# Uncertainty and highest demonstrable value of a removal efficiency

## Problem

An abatement unit treats the CF₄ in the exhaust of an etch chamber. Gas added inside the unit dilutes the stream between the inlet and outlet sampling planes.

(a) Express the destruction or removal efficiency (DRE) through the two concentrations and the dilution factor.

(b) Derive its standard uncertainty and a lower confidence bound.

(c) Find the highest DRE that the outlet report "not detected" demonstrates.

(d) Evaluate the results for a unit whose measured DRE is 90 %.

## Premises and conventions

**P1. Flows.** The flow is steady, and the composition is uniform over each sampling plane. All CF₄ that enters the unit crosses the inlet plane, and all that leaves crosses the outlet plane. The total molar flows are $\dot n_{\rm in}$ and $\dot n_{\rm out}$. The concentrations $c_{\rm in}>0$ and $c_{\rm out}$ are mole fractions of CF₄. At each plane the flow and the mole fraction count the same species, water vapour included. The dilution factor is $D=\dot n_{\rm out}/\dot n_{\rm in}$.

**P2. Efficiency.** The penetration $p$ is the molar flow of CF₄ leaving the unit divided by the molar flow of CF₄ entering it. The DRE is $\eta=1-p$.

**P3. Errors of quantified readings.** A hat marks an estimate. Each of the quantities $x=c_{\rm out},\,c_{\rm in},\,D$ is estimated as

$$\hat x=x\,e^{\varepsilon_x}.$$

The errors $\varepsilon_{\rm out}$, $\varepsilon_{\rm in}$, $\varepsilon_D$ are independent, with mean zero and standard deviations $r_{\rm out}, r_{\rm in}, r_D\ll1$. Since $(\hat x-x)/x=\varepsilon_x+O(\varepsilon_x^2)$, the three $r$ are the relative standard uncertainties to first order. The standard uncertainty $u$ of an estimate is its standard deviation, and $\langle\cdot\rangle$ denotes a mean over the errors.

**P4. Outlet readings near zero.** For the question of detection, the outlet reading is modelled as

$$y=c_{\rm out}+\xi .$$

The noise $\xi$ is normal, has mean zero, and is independent of $\varepsilon_{\rm in}$ and $\varepsilon_D$. Its standard deviation $\sigma_0$ is known and does not depend on $c_{\rm out}$, and the outlet calibration is taken as known. If $y$ lies below a decision threshold $c_C$, the report is "not detected" and the value of $y$ is discarded.

**P5. Meaning of "demonstrate".** A risk $\beta$ with $0<\beta<1/2$ is fixed in advance. A rule for making statements about $\eta$ demonstrates them at confidence $1-\beta$ if, whatever the true values, it issues a false statement with probability at most $\beta$. With $\Phi$ the standard normal distribution function, the factor $k>0$ is defined by $\Phi(-k)=\beta$.

## Solution (a): the balance

### Step 1. Efficiency from concentrations

By P1 the molar flow of CF₄ through a plane is the total molar flow times the mole fraction. By P2,

$$p=\frac{\dot n_{\rm out}\,c_{\rm out}}{\dot n_{\rm in}\,c_{\rm in}}=\frac{D\,c_{\rm out}}{c_{\rm in}},\qquad \eta=1-\frac{D\,c_{\rm out}}{c_{\rm in}}. \tag{1}$$

Leaving out $D$ would give the apparent efficiency $1-c_{\rm out}/c_{\rm in}=1-p/D$. This differs from $\eta$ by $p\,(1-1/D)$, so for $D>1$ and $p>0$ it overstates the removal.

## Solution (b): the uncertainty

### Step 2. Propagation of the errors

The estimate $\hat\eta=1-\hat p$ is formed by putting the three readings into (1). With P3,

$$\hat p=\frac{\hat D\,\hat c_{\rm out}}{\hat c_{\rm in}}=p\,e^{\delta},\qquad \delta=\varepsilon_{\rm out}+\varepsilon_D-\varepsilon_{\rm in}. \tag{2}$$

The mean of $\delta$ is zero, so its variance $s^2$ is the mean of its square:

$$s^2=r_{\rm out}^2+r_{\rm in}^2+r_D^2+2\langle\varepsilon_{\rm out}\varepsilon_D\rangle-2\langle\varepsilon_{\rm out}\varepsilon_{\rm in}\rangle-2\langle\varepsilon_D\varepsilon_{\rm in}\rangle .$$

For independent errors the mean of each product is the product of the means, which is zero. Hence

$$s^2=r_{\rm out}^2+r_{\rm in}^2+r_D^2. \tag{3}$$

The error of the efficiency follows from (2):

$$\hat\eta-\eta=-p\,(e^{\delta}-1)=-p\,\delta+O(\delta^2).$$

To first order it is the constant $-p$ times a variable of standard deviation $s$. Therefore

$$\boxed{u(\eta)=(1-\eta)\sqrt{r_{\rm out}^2+r_{\rm in}^2+r_D^2}} \tag{4}$$

under P1 to P3. Evaluating (4) with $\hat\eta$ in place of $\eta$ multiplies it by $e^\delta$, which changes $u$ at second order in the errors.

Because $\hat p=1-\hat\eta$, the penetration has the same absolute uncertainty $ps$. Its relative uncertainty is $s$, whereas that of the efficiency is $sp/\eta$ for $\eta>0$. If a known amount $N$ of CF₄ is fed to the unit, the emission estimate $\hat pN$ thus has the relative uncertainty $s$ under P3.

If independence is relaxed so that the two concentration errors have a correlation coefficient $\rho$, the expansion above adds $-2\rho\,r_{\rm out}r_{\rm in}$ to (3). A calibration factor common to both concentrations cancels in the ratio (2) and contributes nothing to $s$.

### Step 3. Size of the terms dropped in the linearisation

For this step and the next, take the three errors to be normal. Their combination $\delta$ is then normal with variance $s^2$. Completing the square,

$$m\delta-\frac{\delta^2}{2s^2}=-\frac{(\delta-ms^2)^2}{2s^2}+\frac{m^2s^2}{2},$$

and integrating over the normal density gives $\langle e^{m\delta}\rangle=e^{m^2s^2/2}$. The case $m=1$ yields the bias

$$\langle\hat\eta\rangle-\eta=-p\,\bigl(e^{s^2/2}-1\bigr). \tag{5}$$

The cases $m=1$ and $m=2$ together yield the variance $p^2(e^{2s^2}-e^{s^2})$. Since $e^{2s^2}-e^{s^2}=s^2+\tfrac32s^4+O(s^6)$, the standard deviation without linearisation is

$$u_{\rm full}=p\sqrt{e^{2s^2}-e^{s^2}}=p\,s\left[1+\tfrac34s^2+O(s^4)\right]. \tag{6}$$

For normal errors, the leading relative correction to (4) is therefore $3s^2/4$.

### Step 4. Lower confidence bound from a quantified reading

Consider the statement $p<\hat p\,e^{ks}$. By (2) it is false when $\delta\le-ks$, an event of probability $\Phi(-k)=\beta$. By P5 the reading thus demonstrates

$$\eta>\eta_{\rm low}=1-(1-\hat\eta)\,e^{ks}. \tag{7}$$

A target $\eta_T$ is demonstrated when $\eta_{\rm low}\ge\eta_T$. Solving for the measured value gives the requirement

$$\hat\eta\ge1-(1-\eta_T)\,e^{-ks}. \tag{8}$$

## Solution (c): the non-detect

### Step 5. Decision threshold and detection limit

By P4, the probability of a non-detect is the probability that $\xi<c_C-c_{\rm out}$:

$$P_{\rm ND}(c_{\rm out})=\Phi\!\left(\frac{c_C-c_{\rm out}}{\sigma_0}\right). \tag{9}$$

It decreases strictly as $c_{\rm out}$ rises. Choose the threshold so that a gas free of CF₄ is reported as "detected" with probability $\beta$. This requires $\Phi(-c_C/\sigma_0)=\beta$, so $c_C=k\sigma_0$.

Define the detection limit $c_L$ as the true concentration that is missed with probability $\beta$. Setting $P_{\rm ND}(c_L)=\beta$ in (9) gives $(c_C-c_L)/\sigma_0=-k$, and so

$$c_L=c_C+k\sigma_0=2k\sigma_0. \tag{10}$$

The threshold cannot take the place of the limit in a bound at risk $\beta$, because a true concentration equal to $c_C$ is missed with probability $\Phi(0)=1/2$.

### Step 6. The bound, and why no higher one follows

First take $D$ and $c_{\rm in}$ as known. Adopt the rule: after a non-detect, state that $c_{\rm out}<c_L$. If the true concentration is below $c_L$, the statement is true whenever it is made. If the true concentration is at or above $c_L$, the statement is false, and it is made with probability $P_{\rm ND}(c_{\rm out})\le P_{\rm ND}(c_L)=\beta$. The rule therefore satisfies P5.

By (1), $\eta$ falls linearly as $c_{\rm out}$ rises, so $c_{\rm out}<c_L$ is equivalent to

$$\boxed{\eta>\eta_{\max}=1-\frac{D\,c_L}{c_{\rm in}}} \tag{11}$$

at confidence $1-\beta$, under P1, P2, P4 and P5.

Now suppose that a non-detect were used to claim $\eta>\eta'$, with $\eta_{\max}<\eta'<1$. Take a unit whose true efficiency equals $\eta'$, so that the claim is false. Its outlet concentration is

$$c'=\frac{(1-\eta')\,c_{\rm in}}{D}<c_L .$$

Since (9) decreases strictly, $P_{\rm ND}(c')>\beta$. The false claim would be issued with a probability above $\beta$, in violation of P5.

Thus $\eta_{\max}$ is the highest lower bound that a non-detect demonstrates, and the true efficiency may lie anywhere above it. Entering zero for the non-detect would give $\eta=1$. That claim implies $\eta>\eta'$ for every such $\eta'$, so it is not demonstrated either.

### Step 7. Allowance for the errors of dilution and inlet concentration

Write $Q=D/c_{\rm in}$, so that $p=Qc_{\rm out}$. By P3 its estimate is $\hat Q=Q\,e^{\varepsilon_D-\varepsilon_{\rm in}}$. Take the exponent to be normal, with the standard deviation

$$s_Q=\sqrt{r_{\rm in}^2+r_D^2}.$$

After a non-detect, state that $p<\hat Q\,c_L\,e^{ks_Q}$, that is,

$$\eta>\eta^{*}=1-\frac{\hat D\,c_L}{\hat c_{\rm in}}\,e^{ks_Q}. \tag{12}$$

Two cases cover all true values.

- If $c_{\rm out}\ge c_L$, a false statement needs a non-detect, which has probability at most $\beta$.
- If $c_{\rm out}<c_L$, a false statement needs $\hat Q\,c_L\,e^{ks_Q}\le Qc_{\rm out}<Qc_L$. This implies $\varepsilon_D-\varepsilon_{\rm in}<-ks_Q$, which has probability $\beta$.

In both cases P5 is satisfied, so the factor $e^{ks_Q}$ is a sufficient allowance. For $s_Q\to0$, (12) reduces to (11). A non-detect demonstrates a target $\eta_T$ through (12) when $\eta^*\ge\eta_T$, or

$$c_L\le(1-\eta_T)\,\frac{\hat c_{\rm in}}{\hat D}\,e^{-ks_Q}. \tag{13}$$

### Step 8. Connection between the two results

Let the noise of P4 be the whole error of a quantified outlet reading, with $\sigma_0\ll c_{\rm out}$. To first order $\varepsilon_{\rm out}=\ln(y/c_{\rm out})=\xi/c_{\rm out}$, so $r_{\rm out}=\sigma_0/c_{\rm out}$. By (1), $p\,r_{\rm out}=D\sigma_0/c_{\rm in}$, and (4) becomes

$$u^2=\left(\frac{D\sigma_0}{c_{\rm in}}\right)^2+(1-\eta)^2s_Q^2. \tag{14}$$

The first term does not depend on $\eta$. With (10) and (11) it gives

$$u\ge\frac{D\sigma_0}{c_{\rm in}}=\frac{1-\eta_{\max}}{2k}. \tag{15}$$

The one ratio $D\sigma_0/c_{\rm in}$ therefore sets both the floor of the uncertainty and the highest value demonstrable by a non-detect.

## Solution (d): CF₄ etch exhaust

The readings in the table are given data of the exercise, with ppm meaning micromoles per mole. The assumed parameters of the model instruments are an outlet noise $\sigma_0$ of 2 ppm and the relative uncertainties $r_{\rm in}$ and $r_D$ listed below. The value of $r_{\rm out}$ follows from Step 8. All uncertainties and bounds that follow belong to this model. The risk is set at 5 %, for which $k$ = 1.645.

| Quantity | Reading | Relative uncertainty | Share of $s^2$ |
|---|---|---|---|
| $c_{\rm out}$ | 50 ppm | 4.0 % | 32 % |
| $c_{\rm in}$ | 2000 ppm | 3.0 % (assumed) | 18 % |
| $D$ | 4 | 5.0 % (assumed) | 50 % |

**Efficiency.** Equation (1) gives $\hat p$ = 0.100 and $\hat\eta$ = 90.0 %. Leaving out the dilution would give 97.5 %.

**Uncertainty.** Equation (3) gives $s$ = 7.07 %, with the largest share coming from the dilution factor. By (4),

**DRE = 90.00 %, with a standard uncertainty of 0.71 percentage points.**

The relative uncertainty is 0.79 % for the efficiency and 7.1 % for the emitted fraction. The floor (15) is 0.40 percentage points. For normal errors with the tabulated standard deviations, (6) exceeds (4) by 0.38 % of its value, and the bias (5) lowers the mean estimate by 0.025 percentage points.

**Confidence bound.** For the same normal errors, (7) demonstrates an efficiency above 88.77 % at a confidence of 95 %. The reading therefore does not demonstrate a target of 90 %. With $s$ held at its present value, (8) requires a measured efficiency of at least 91.10 % for that target.

**Non-detect.** The decision threshold is 3.29 ppm, and by (10) the detection limit is 6.58 ppm, which lies below the outlet reading. Had the analyser reported "not detected" at the same inlet concentration and dilution, (11) would give

**a highest demonstrable DRE of 98.68 %.**

With the allowance (12) for the errors of $D$ and $c_{\rm in}$, the bound is 98.55 %. Both values lie below a target of 99 %. By (9), a unit operating at just that target would give a non-detect with probability 20 %, which exceeds the permitted risk. To demonstrate that target through (12), condition (13) requires a detection limit of at most 4.54 ppm, which corresponds to an outlet noise of at most 1.38 ppm.

The probability of a non-detect, from (9) and (1), is plotted against the true efficiency for $c_{\rm in}$ = 2000 ppm and $D$ = 4, at two values of the outlet noise, each with its own threshold $c_C=k\sigma_0$. For $\sigma_0$ = 2 ppm the curve rises through the risk of 5 % at $\eta_{\max}$ = 98.68 % and has already reached 20 % at the target of 99 %. For $\sigma_0$ = 1.38 ppm the crossing moves to 99.09 %, above the target by the margin that (12) allows for the errors of $D$ and $c_{\rm in}$.

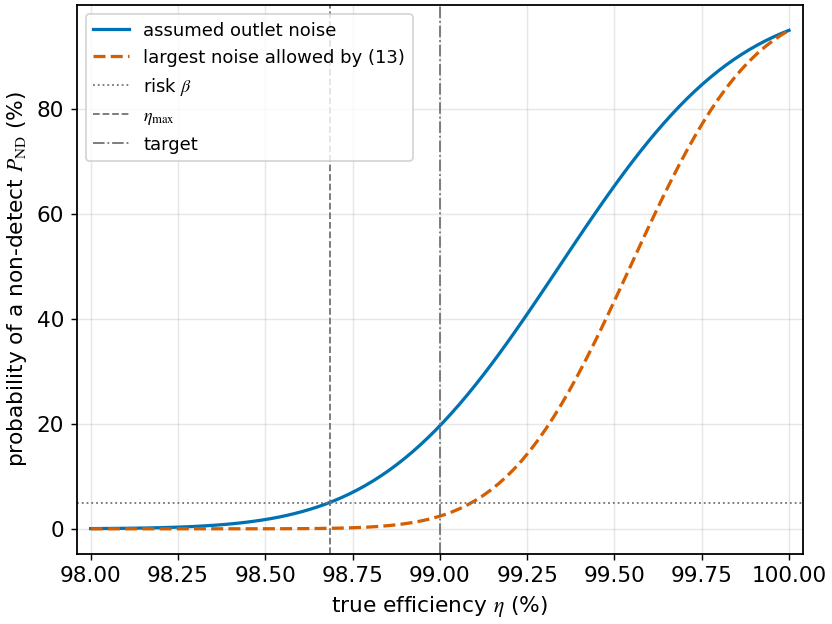

